The single-lag assumption in end-point timing

If the true signal is a sharp step at clearing, an end-point threshold is crossed later than the film clears, because the signal passes through the gas and through the signal processing before it is compared with the threshold. If one first-order lag τ acts on the step, a threshold at the fraction q of the total change is crossed τ ln(1/(1−q)) late. This section drops the premise of one lag and keeps the sharp step. A second, shorter lag then adds to the crossing time, in first order, its own time constant, whatever the fixed value of q.

Model and conventions

The system is a model of a time-multiplexed silicon etch monitored through its SiF signal. Two lags act in series. The gas lag is τg = 0.3 s. The averaging of the signal over the etch cycles is represented by a first-order lag τa = 5 s. Both are constant in time, and neither stage acts back on the one before it.

Let S be a signal that goes from S₀ before clearing to S∞ after it. Its normalized change is (S₀ − S)/(S₀ − S∞), which runs from 0 to 1 whether the signal falls or rises. Write u for the normalized change of the true clearing signal, x for that of the signal leaving the gas, and y for that of the averaged signal. A prime denotes a time derivative. The two stages obey

τg x′ + x = u  (1)
τa y′ + y = x  (2)

Equation (1) follows for a well-mixed chamber of volume V pumped at a constant volumetric rate P, if the signal is proportional to the density n of the species that carries it and this species is removed only by pumping. The balance V n′ = Q − P n, with Q the production rate, is a first-order lag with τg = V/P.

What the lags do to the centroid and the variance

Let v be the time derivative of the normalized signal entering a stage with lag τ, and w that of the signal leaving it. Both integrate to 1, and differentiating the stage equation gives τw′ + w = v. Assume that the first two moments of v are finite and that the boundary terms vanish. Multiplying by t and integrating by parts gives

⟨t⟩w = ⟨t⟩v + τ

Multiplying by t² instead gives

⟨t²⟩w = ⟨t²⟩v + 2τ⟨t⟩w

Subtracting the square of the first result from the second leaves

var(w) = var(v) + τ²

Each stage therefore adds τ to the centroid and τ² to the variance. For the two stages together the centroid delay is τg + τa = 5.30 s. For a sharp step, which has no variance of its own, the standard deviation of y′ is √(τg² + τa²) = 5.009 s. The gas lag thus moves the centroid by 0.3 s but widens the derivative by only 8.99 ms. These two rules hold for any number of lags in series and do not need the assumption examined here.

Where the assumption enters

The threshold rule needs the whole shape of y, not just two moments of its derivative. Let the film clear at t = 0, so that u = 0 before and u = 1 after. If the gas lag is left out, x = u, and equation (2) has the solution

y = 1 − exp(−t/τa)

Setting y = q gives the single-lag crossing time

t₀ = τa Λ, with Λ = ln(1/(1−q))

The assumption enters at the replacement of x by u: the averaging stage is taken to receive a sharp step. With the gas lag present it receives x = 1 − exp(−t/τg) instead.

The response with both lags

With this x and y(0) = 0, equation (2) gives, for τa > τg,

y = 1 − [τa exp(−t/τa) − τg exp(−t/τg)]/(τa − τg)  (3)

Exchanging τg and τa changes the sign of both the bracket and the denominator, so the order of the two stages does not affect the result. The derivative is

y′ = [exp(−t/τa) − exp(−t/τg)]/(τa − τg)

which is positive for t > 0. Each threshold between 0 and 1 is therefore crossed once.

The crossing is later than t₀. To see this, let d be the single-lag response minus y. It satisfies τa d′ + d = exp(−t/τg) with d(0) = 0. The right-hand side is positive, so d > 0 for t > 0, and the two-lag response reaches q after the single-lag response does.

The first correction

Let ε = τg/τa and let t_q be the time at which y = q. Equation (3) becomes

exp(−t_q/τa) = (1−q)(1−ε) + ε exp(−t_q/τg)

Taking the logarithm and multiplying by −τa gives an exact relation:

t_q = τa Λ + τa ln(1/(1−ε)) − ρ  (4)

ρ = τa ln{1 + ε exp(−t_q/τg)/[(1−q)(1−ε)]}

The term ρ is positive. It carries what remains of the fast gas transient at the moment of crossing. Since ln(1+z) < z for z > 0, and since t_q > τa Λ, it is bounded by

ρ < [τg/(1−ε)] (1−q)^(1/ε − 1)  (5)

At fixed q between 0 and 1 this bound vanishes exponentially as ε → 0, faster than any power of ε. The power series of the shift therefore comes from the logarithm in equation (4) alone:

t_q − t₀ = τg + τg²/(2τa) + …  (6)

The first correction is τg. It does not depend on q, whereas the contribution of the slow lag, τa Λ, does. Relative to t₀ the first correction is τg/(τa Λ), which decreases as the threshold is moved to a larger fraction of the change.

Why the coefficient is 1

Let g(s) be the derivative of the signal that enters the averaging stage, so that g(s) ds is the part of the step that arrives between s and s + ds. Each part then relaxes with the time constant τa. Summing the parts gives

1 − y(t) = exp(−t/τa) ∫₀^∞ g(s) exp(s/τa) ds − ∫ₜ^∞ g(s) [exp((s−t)/τa) − 1] ds

The second integral belongs to parts that have not yet arrived at time t. For the gas lag, g(s) = exp(−s/τg)/τg, and this integral is the fast term of equation (3). Without it, the crossing is shifted by τa times the logarithm of the first integral. With m and σ² the mean and variance of g, expansion in 1/τa gives

τa ln ∫₀^∞ g(s) exp(s/τa) ds = m + σ²/(2τa) + …  (7)

For the gas lag m = τg and σ² = τg², which reproduces equation (6). The coefficient of τg is 1 because the leading shift is the mean arrival time, and the moment rules make that mean equal to τg.

The same argument covers several short lags τ₁, τ₂, … ahead of the slow one. The moment rules give m = Στᵢ and σ² = Στᵢ². If the short lags are reduced together at fixed q, the second integral again vanishes exponentially. The threshold is then delayed by the sum of the short lags in first order, and by Στᵢ²/(2τa) in second order.

Size of the correction in the etch model

Take a threshold at q = 0.5. The single-lag rule gives t₀ = 3.47 s. Solving equation (3) numerically gives t_q = 3.78 s, a shift of 0.309 s. The first correction supplies 0.3 s of this shift and leaves 9.4 ms. Relative to t₀, the full shift is 8.9 percent.

The table repeats the calculation for two further thresholds. Its last column shows the shift that would follow from treating the two lags as one lag of time constant τg + τa. All times are in seconds.

q | t₀ | t_q | t_q − t₀ | shift with one summed lag
0.1 | 0.527 | 0.813 | 0.286 | 0.0316
0.5 | 3.47 | 3.78 | 0.309 | 0.208
0.9 | 11.5 | 11.8 | 0.309 | 0.691

Since ρ is positive, equation (4) limits the shift at every threshold to less than τa ln(1/(1−ε)) = 0.309 s. At q = 0.1 the shift is smaller than τg, because the gas transient has not died out: ρ is 23.6 ms there, within the bound of 61.3 ms from equation (5). Yet this row has the largest relative shift of the three, 54 percent of t₀, against 2.7 percent at q = 0.9.

Why the lags cannot simply be summed

The centroid is delayed by τg + τa, which suggests putting that sum into the single-lag rule. The result is (τg + τa)Λ, a shift of τgΛ from t₀, whereas equation (6) requires τg in first order. The summed lag is therefore in error by τg(Λ − 1) in this order. The error vanishes at Λ = 1, that is, at q = 1 − 1/e = 0.632. Below this fraction the summed lag gives too small a shift in first order, and above it too large a shift. The rows for q = 0.5 and q = 0.9 show the two signs.

The shift t_q − t₀ with both lags is compared with the shift τgΛ of one summed lag in the plot against q, for τg = 0.3 s and τa = 5 s. With both lags the shift rises steeply at small q and then levels off close to the first correction τg. The shift of the summed lag keeps growing and passes τg at q = 0.632.

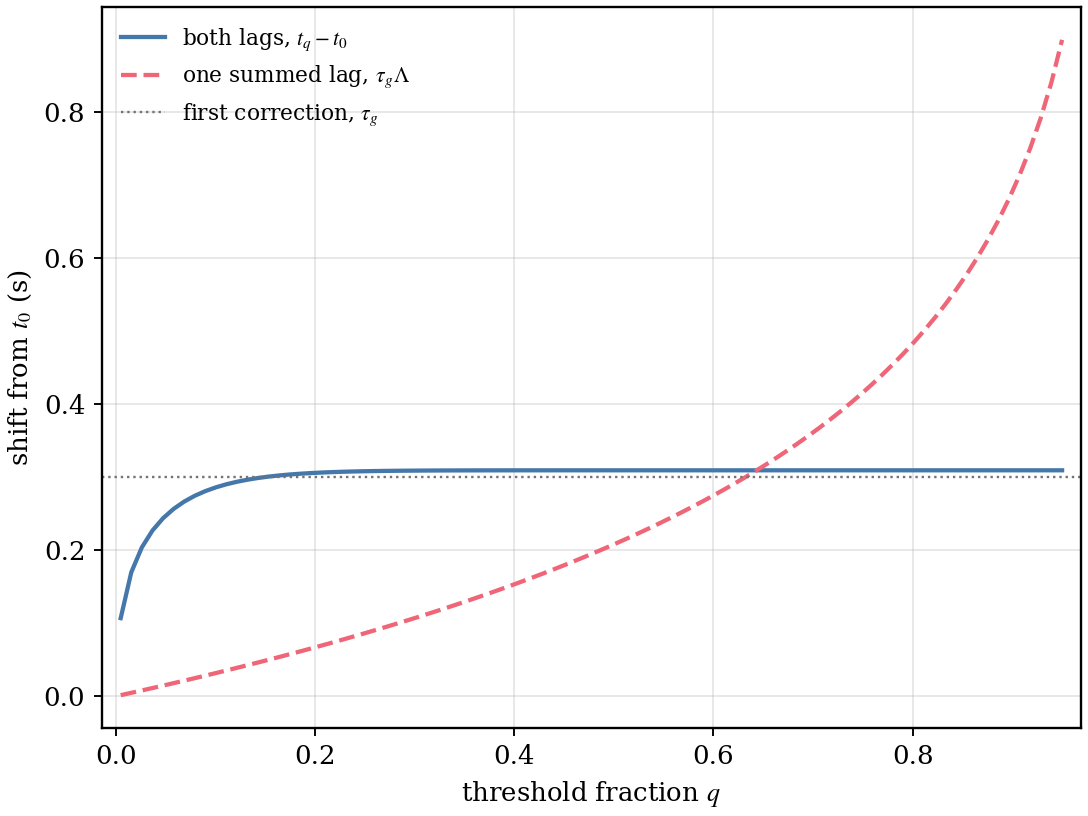

Very early thresholds

The expansion in equation (6) holds q fixed while ε becomes small. The opposite order, q → 0 at fixed lags, gives a different law. From equation (3), y and y′ vanish at t = 0 and y″ = 1/(τgτa) there, so that

y = t²/(2τgτa) + …
t_q = √(2qτgτa) + …

The single-lag time tends to τa q in the same limit. The shift therefore goes to zero as √q instead of staying at τg, while the ratio t_q/t₀ grows without bound as 1/√q. 

The corrected clearing time

For a sharp step, two constant first-order lags with τg ≪ τa and a fixed threshold beyond the gas transient, the clearing time follows, to first order in τg/τa, from the observed crossing time as

t_clear = t_cross − τa ln(1/(1−q)) − τg

with both times read on the same clock. In the model at q = 0.5, this places the clearing 9.4 ms too late. Without the last term the error would be 309 ms.